# The Jones–Varma critical point from two levels and a continuum

## 1. The general statement

Two impurity spins $\tfrac12$, $\mathbf S_1$ and $\mathbf S_2$, are each coupled to their own metallic lead:

$$H_{2K}=H_{\rm leads}+J(\mathbf S_1\cdot\mathbf s_1+\mathbf S_2\cdot\mathbf s_2)+I\,\mathbf S_1\cdot\mathbf S_2 .$$

Here $\mathbf s_j$ is the electron spin density of lead $j$ at its impurity, $J>0$, and $I>0$ favours a singlet of the two spins. The leads are identical and exchange no electrons. The Kondo temperature $T_K$ of one impurity is taken far below the bandwidth, and $\hbar=k_B=1$.

A Fermi-liquid ground state is described by the Fermi-level phase shifts $\delta_e$ and $\delta_o$ of the even and odd combinations of the leads, defined modulo $\pi$. We assume a particle–hole symmetry that maps each of these channels onto itself and sends its phase shift $\delta$ to $-\delta$.

> **Predict.** Can the phase shifts change smoothly as $I$ grows from zero to infinity?

They cannot. The condition $\delta=-\delta$ modulo $\pi$ leaves the two values $0$ and $\pi/2$. At $I=0$ each spin is Kondo screened and $\delta_e=\delta_o=\pi/2$. For $I\to\infty$ the spins form an inter-impurity singlet (the RKKY singlet) and decouple, so $\delta_e=\delta_o=0$. The phase shifts must jump at some $I_c$. Since $T_K$ is the one low-energy scale with which $I$ competes, $I_c$ is of order $T_K$.

This argument forces a transition but leaves its order open. The Jones–Varma result, quoted here for comparison, is that the transition is continuous, with four properties:

- The impurity entropy at the critical point is $\tfrac12\ln2$.
- The detuning $I-I_c$ couples to a relevant operator of dimension $\tfrac12$.
- Fermi-liquid behaviour returns below $T^*\sim(I-I_c)^2/T_K$.
- The susceptibility to a staggered field, which couples to $S_1^z-S_2^z$, diverges logarithmically.

## 2. Building the model

Represent the two competing configurations by one fermion level $d$ with occupation $n=d^\dagger d$. Let $n=0$ stand for the singlet and $n=1$ for the screened state, with energy $\epsilon(n-\tfrac12)$ and $\epsilon=I-I_c$.

> **Predict.** Are these two levels enough?

Their partition function is $2\cosh(\epsilon/2T)$. At the crossing the entropy is $\ln2$, and the free energy $F$ gives the Curie law $-\partial^2F/\partial\epsilon^2=1/4T$. Adding finitely many levels does not help: the zero-temperature entropy is then the logarithm of an integer, whereas $\tfrac12\ln2=\ln\sqrt2$. The model needs a continuum.

Split $d$, and a set of bath fermions $c_k$ with energies $\xi_k>0$, into Majorana operators:

$$a=d+d^\dagger,\quad b=i(d^\dagger-d),\quad \alpha_k=c_k+c_k^\dagger,\quad \beta_k=i(c_k^\dagger-c_k).$$

These are Hermitian, square to 1 and anticommute with one another. Also $iab=2n-1$. The model couples the bath to $a$ and leaves $b$ without a bath coupling:

$$H=\frac{i\epsilon}{2}\,ab+\frac i2\sum_k v_k\,a\,\alpha_k+\frac i2\sum_k\xi_k\,\alpha_k\beta_k .$$

In the continuum limit the real couplings $v_k$ are taken to have a flat spectrum,

$$\sum_k v_k^2\,\delta(\xi-\xi_k)=\frac{2\lambda}{\pi}\qquad(\xi>0),$$

and we set $\lambda=T_K$. The form of $H$ and the identifications of $\epsilon$ and $\lambda$, with proportionality constants assumed equal to 1, are the premises of the model. Impurity quantities are differences between the coupled system and the bath alone. The continuum limit is taken before $T\to0$.

## 3. Solving it

The Heisenberg equations are linear:

$$\dot a=\epsilon b+\sum_kv_k\alpha_k,\qquad \dot b=-\epsilon a,$$

$$\dot\alpha_k=\xi_k\beta_k-v_ka,\qquad \dot\beta_k=-\xi_k\alpha_k .$$

Their coefficients form a real antisymmetric matrix $A$. The eigenvalues of $iA$ come in pairs $\pm E_m$ with $E_m\ge0$, and $H=\sum_mE_m(n_m-\tfrac12)$ in terms of independent fermion occupations $n_m$.

Let $A_0$ be the block of $A$ that belongs to the bath. Eliminating each pair $\alpha_k,\beta_k$ from the determinant gives

$$D(z)\equiv\frac{\det(z-iA)}{\det(z-iA_0)}=z^2-z\,\Sigma(z)-\epsilon^2,\qquad \Sigma(z)=\sum_k\frac{v_k^2\,z}{z^2-\xi_k^2}.$$

> **Predict.** With a finite bath, can the ground state pass smoothly from $\epsilon<0$ to $\epsilon>0$? Try conjugating $H$ with $b$.

Since $b$ anticommutes with every other Majorana operator, $bH(\epsilon)b=H(-\epsilon)$. The total fermion parity $P$, equal to $+1$ for an even and $-1$ for an odd number of fermions, commutes with $H$, but $bPb=-P$. The ground states at $\epsilon$ and $-\epsilon$ therefore have opposite parity.

Because $D(0)=-\epsilon^2$, no $E_m$ vanishes for $\epsilon\ne0$, and the ground state is then non-degenerate. Its parity is constant on each side and jumps at $\epsilon=0$. Like the phase shift, it is a two-valued label that prevents a smooth connection.

## 4. The crossover scale

In the continuum limit, for $\omega>0$,

$$\Sigma(i\omega)=-\frac{2i\lambda}{\pi}\int_0^\infty\frac{\omega\,d\xi}{\omega^2+\xi^2}=-i\lambda .$$

By analytic continuation $\Sigma=-i\lambda$ throughout the upper half plane, so

$$D(z)=z^2+i\lambda z-\epsilon^2=(z+i\lambda_+)(z+i\lambda_-),$$

$$\lambda_\pm=\tfrac12\left(\lambda\pm\sqrt{\lambda^2-4\epsilon^2}\right).$$

From here on we take $|\epsilon|<\lambda/2$, so that the two relaxation rates $\lambda_\pm$ are real.

> **Predict.** The isolated levels were split by $|\epsilon|$. Is the lower scale still linear in $\epsilon$?

It is quadratic. The rates obey $\lambda_++\lambda_-=\lambda$ and $\lambda_+\lambda_-=\epsilon^2$. For small detuning $\lambda_+\to\lambda$, and the slow rate, which we define as $T^*$, is

$$T^*\equiv\lambda_-=\frac{\epsilon^2}{\lambda}+\frac{\epsilon^4}{\lambda^3}+\dots\simeq\frac{(I-I_c)^2}{T_K}.$$

## 5. The entropy

The zeros of $D$ are the levels of the coupled system and its poles are those of the bath. The added density of levels is therefore

$$\Delta\rho(E)=-\frac1\pi\,\mathrm{Im}\,\frac{D'(E+i0)}{D(E+i0)}=\frac1\pi\sum_\pm\frac{\lambda_\pm}{E^2+\lambda_\pm^2}.$$

> **Predict.** How many fermion levels does each Lorentzian hold?

Each holds one half. The independent fermions have $E\ge0$, and half the weight of a Lorentzian centred at zero lies there.

A fermion level of energy $E$ has entropy $\sigma(E/T)$, where $\sigma(y)=\ln(1+e^{-y})+y/(e^y+1)$. Integrating over $\Delta\rho$ with $E=2\pi Tt$ gives

$$S=s(x_+)+s(x_-),\qquad x_\pm=\frac{\lambda_\pm}{2\pi T},$$

$$s(x)=\frac1\pi\int_0^\infty\frac{x\,\sigma(2\pi t)}{t^2+x^2}\,dt=\tfrac12\ln2\pi-\ln\Gamma(\tfrac12+x)+x\,\psi(\tfrac12+x)-x .$$

Here $\Gamma$ is the gamma function and $\psi$ the digamma function. For $x\to0$ the half weight sits where $\sigma=\ln2$, so $s\to\tfrac12\ln2$. For large $x$, the integral $\int_0^\infty\sigma\,dy=\pi^2/6$ gives $s\simeq1/(12x)$. When $T^*\ll\lambda$ there are three regimes:

| Temperature | Impurity entropy |
|---|---|
| $T\gg\lambda$ | $\ln2$ |
| $T^*\ll T\ll\lambda$ | $\tfrac12\ln2$ |
| $T\ll T^*$ | $\pi\lambda T/(6\epsilon^2)\simeq\pi T/(6T^*)$ |

For example, take $\epsilon/\lambda=$ 0.01. At $T/\lambda=$ 10, 0.01 and 0.00001, the ratio $S/\ln2$ is 0.978, 0.505 and 0.073.

At $\epsilon=0$ the scale $T^*$ vanishes and the plateau $\tfrac12\ln2$ extends to $T\to0$. This entropy belongs to $b$, which has dropped out of $H$.

Compared with the critical entropy, which stays on this plateau, the entropy at $\epsilon/\lambda=$ 0.001, 0.01 and 0.1 falls a second time, to zero, as the plot of $S/\ln2$ against $T/\lambda$ shows. All four curves share nearly the same first step down from $\ln2$ at $T\sim\lambda$. The second step lies at $T\sim T^*\simeq\epsilon^2/\lambda$, so each tenfold reduction of the detuning lengthens the plateau by two decades.

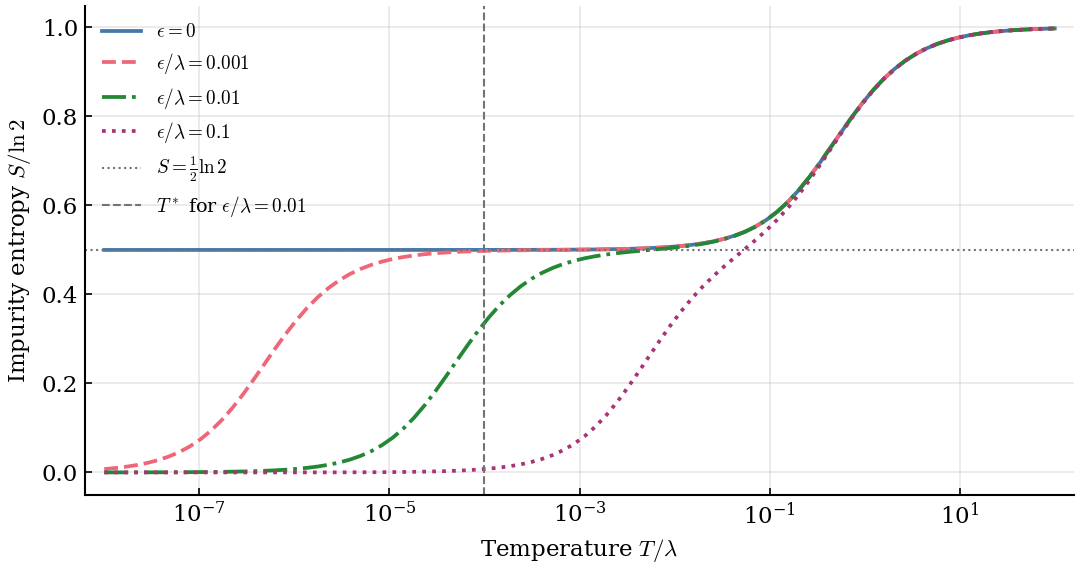

## 6. The dimension of the perturbation

The detuning multiplies $O=n-\tfrac12=\tfrac i2ab$. Its scaling dimension $\Delta$ is defined by the decay $\langle O(\tau)O(0)\rangle\propto\tau^{-2\Delta}$ at long imaginary time $\tau$, evaluated at $\epsilon=0$ and $T=0$.

> **Predict.** $O$ contains two Majorana operators. How many of them contribute to the decay?

One does. At $\epsilon=0$ the operator $b$ is conserved and $b^2=1$, so the correlator equals $\tfrac14\langle a(\tau)a(0)\rangle$. The Green function of $a$ is $1/(z+i\lambda)$, whose spectral density is a Lorentzian of width $\lambda$. Normalising with $a^2=1$ gives

$$\langle O(\tau)O(0)\rangle=\frac1{2\pi}\int_0^\infty\frac{\lambda\,e^{-E\tau}}{E^2+\lambda^2}\,dE\simeq\frac1{2\pi\lambda\tau}\qquad(\lambda\tau\gg1).$$

Hence $\Delta=\tfrac12$. Over a time $1/T$ the perturbation $\epsilon\int O\,d\tau$ has the dimensionless size $\epsilon/\sqrt{\lambda T}$. This grows on cooling, so the operator is relevant. It reaches order one at $T\sim\epsilon^2/\lambda$, which reproduces $T^*$.

## 7. The staggered susceptibility

Exchanging the two impurities reverses a staggered field $h$ and leaves $I$ unchanged, so $h$ must multiply a different operator from $O$. As a further premise, add

$$H_h=\frac{ih}{2}\,\eta\,b ,$$

with $h$ in energy units. The Majorana operator $\eta$ is odd under the exchange and belongs to a second continuum, counted as part of the bath. Its Green function is assumed to be $1/(z+i\lambda)$, the same as that of $a$.

> **Predict.** How does $h$ enter $D(z)$?

The operator $b$ now receives the self-energy $\epsilon^2/(z+i\lambda)$ from $a$ and $h^2/(z+i\lambda)$ from $\eta$. Thus $\epsilon^2$ is replaced by $\epsilon^2+h^2$.

The partition function is $\prod_m2\cosh(E_m/2T)$. With $\omega_l=(2l+1)\pi T$ and $\cosh(E/2T)=\prod_{l\ge0}(1+E^2/\omega_l^2)$, a ratio of partition functions becomes a product of ratios of $D(i\omega_l)$:

$$F(\epsilon,h)-F(0,0)=-T\sum_{l\ge0}\ln\left[1+\frac{\epsilon^2+h^2}{\omega_l(\omega_l+\lambda)}\right].$$

Differentiating twice at $h=0$ and summing by partial fractions gives

$$\chi_s=-\frac{\partial^2F}{\partial h^2}=2T\sum_{l\ge0}\frac1{(\omega_l+\lambda_+)(\omega_l+\lambda_-)}=\frac{\psi(\tfrac12+x_+)-\psi(\tfrac12+x_-)}{\pi(\lambda_+-\lambda_-)}.$$

For large $x$, $\psi(\tfrac12+x)\simeq\ln x$, while $\psi(\tfrac12)=-\gamma-2\ln2$, with $\gamma$ Euler's constant. Therefore

$$\chi_s\simeq\frac1{\pi\lambda}\ln\frac{2e^\gamma\lambda}{\pi T}\qquad(T^*\ll T\ll\lambda).$$

At the critical point this logarithm diverges as $T\to0$. Away from it the zero-temperature value is finite:

$$\chi_s(0)=\frac{\ln(\lambda_+/\lambda_-)}{\pi(\lambda_+-\lambda_-)}\simeq\frac1{\pi\lambda}\ln\frac{\lambda}{T^*}\qquad(T^*\ll\lambda).$$

## 8. Numbers for a pair of quantum dots

Consider a model device of two gate-defined dots in a semiconductor channel, each holding one spin and attached to its own lead. Assume $T_K=$ 4 K and $I_c/T_K=$ 2. Let the exchange depend on the separation $R$ as

$$I(R)=I_c\,e^{-(R-R_c)/\ell},$$

with assumed values $R_c=$ 100 nm and $\ell=$ 10 nm. At $T=$ 0.05 K the formulas above give the following values for this model.

| $R$ (nm) | $\epsilon/\lambda$ | $T^*$ (K) | $\epsilon^2/\lambda$ (K) | $S/\ln2$ | $\lambda\chi_s$ |
|---|---|---|---|---|---|
| 98 | 0.443 | 1.07 | 0.784 | 0.048 | 0.687 |
| 99.5 | 0.103 | 0.0425 | 0.0421 | 0.364 | 1.29 |
| 100 | 0 | 0 | 0 | 0.509 | 1.43 |
| 100.5 | −0.0975 | 0.0384 | 0.0381 | 0.375 | 1.30 |
| 102 | −0.363 | 0.623 | 0.526 | 0.070 | 0.777 |

The first two rows lie on the singlet side and the last two on the screened side. Entropy and susceptibility are largest in the critical row. There $S/\ln2$ exceeds $\tfrac12$ by the contribution of the broad Lorentzian, $\pi T/(6\lambda\ln2)=$ 0.0094, and the logarithmic formula gives $\lambda\chi_s\simeq$ 1.43.

> **Predict.** How does the range of separations with $T^*<T$ shrink on cooling?

Since $\epsilon^2=T^*(\lambda-T^*)$, for $T<\lambda/2$ the condition is $|\epsilon|<\epsilon_T=\sqrt{T(\lambda-T)}$. Inverting $I(R)$ gives a window of width

$$\Delta R=\ell\,\ln\frac{I_c+\epsilon_T}{I_c-\epsilon_T}.$$

At 0.05 K this is 1.11 nm. For $T\ll\lambda$ it becomes $2\ell\sqrt{\lambda T}/I_c$, so the window closes as $\sqrt T$.

## 9. Comparison with the general statement

| Property | Two-impurity Kondo model | Two levels and a continuum |
|---|---|---|
| Label that jumps | phase shifts, $\pi/2$ to $0$ | ground-state fermion parity |
| Position of the transition | $I_c$ of order $T_K$ | $\epsilon=0$, with $I_c$ an input |
| Critical entropy | $\tfrac12\ln2$ | $s(0)=\tfrac12\ln2$ |
| Relevant operator | dimension $\tfrac12$ | $\tfrac i2ab$, with correlator $1/(2\pi\lambda\tau)$ |
| Crossover scale | $\sim(I-I_c)^2/T_K$ | $\lambda_-\simeq\epsilon^2/\lambda$ |
| Critical staggered susceptibility | $\propto\ln(T_K/T)$ | $(\pi\lambda)^{-1}\ln(2e^\gamma\lambda/\pi T)$ |

The right-hand column rests on the flat bath spectrum, the assumed couplings of $\epsilon$ and $h$, and the condition $|\epsilon|,T\ll\lambda$ for the asymptotic forms. Under these premises all four critical properties follow from the decoupling of $b$ at $\epsilon=0$. It carries the entropy $\tfrac12\ln2$, and its products with $a$ and $\eta$ are the operators of dimension $\tfrac12$ that produce the quadratic scale $T^*$ and the logarithm in $\chi_s$.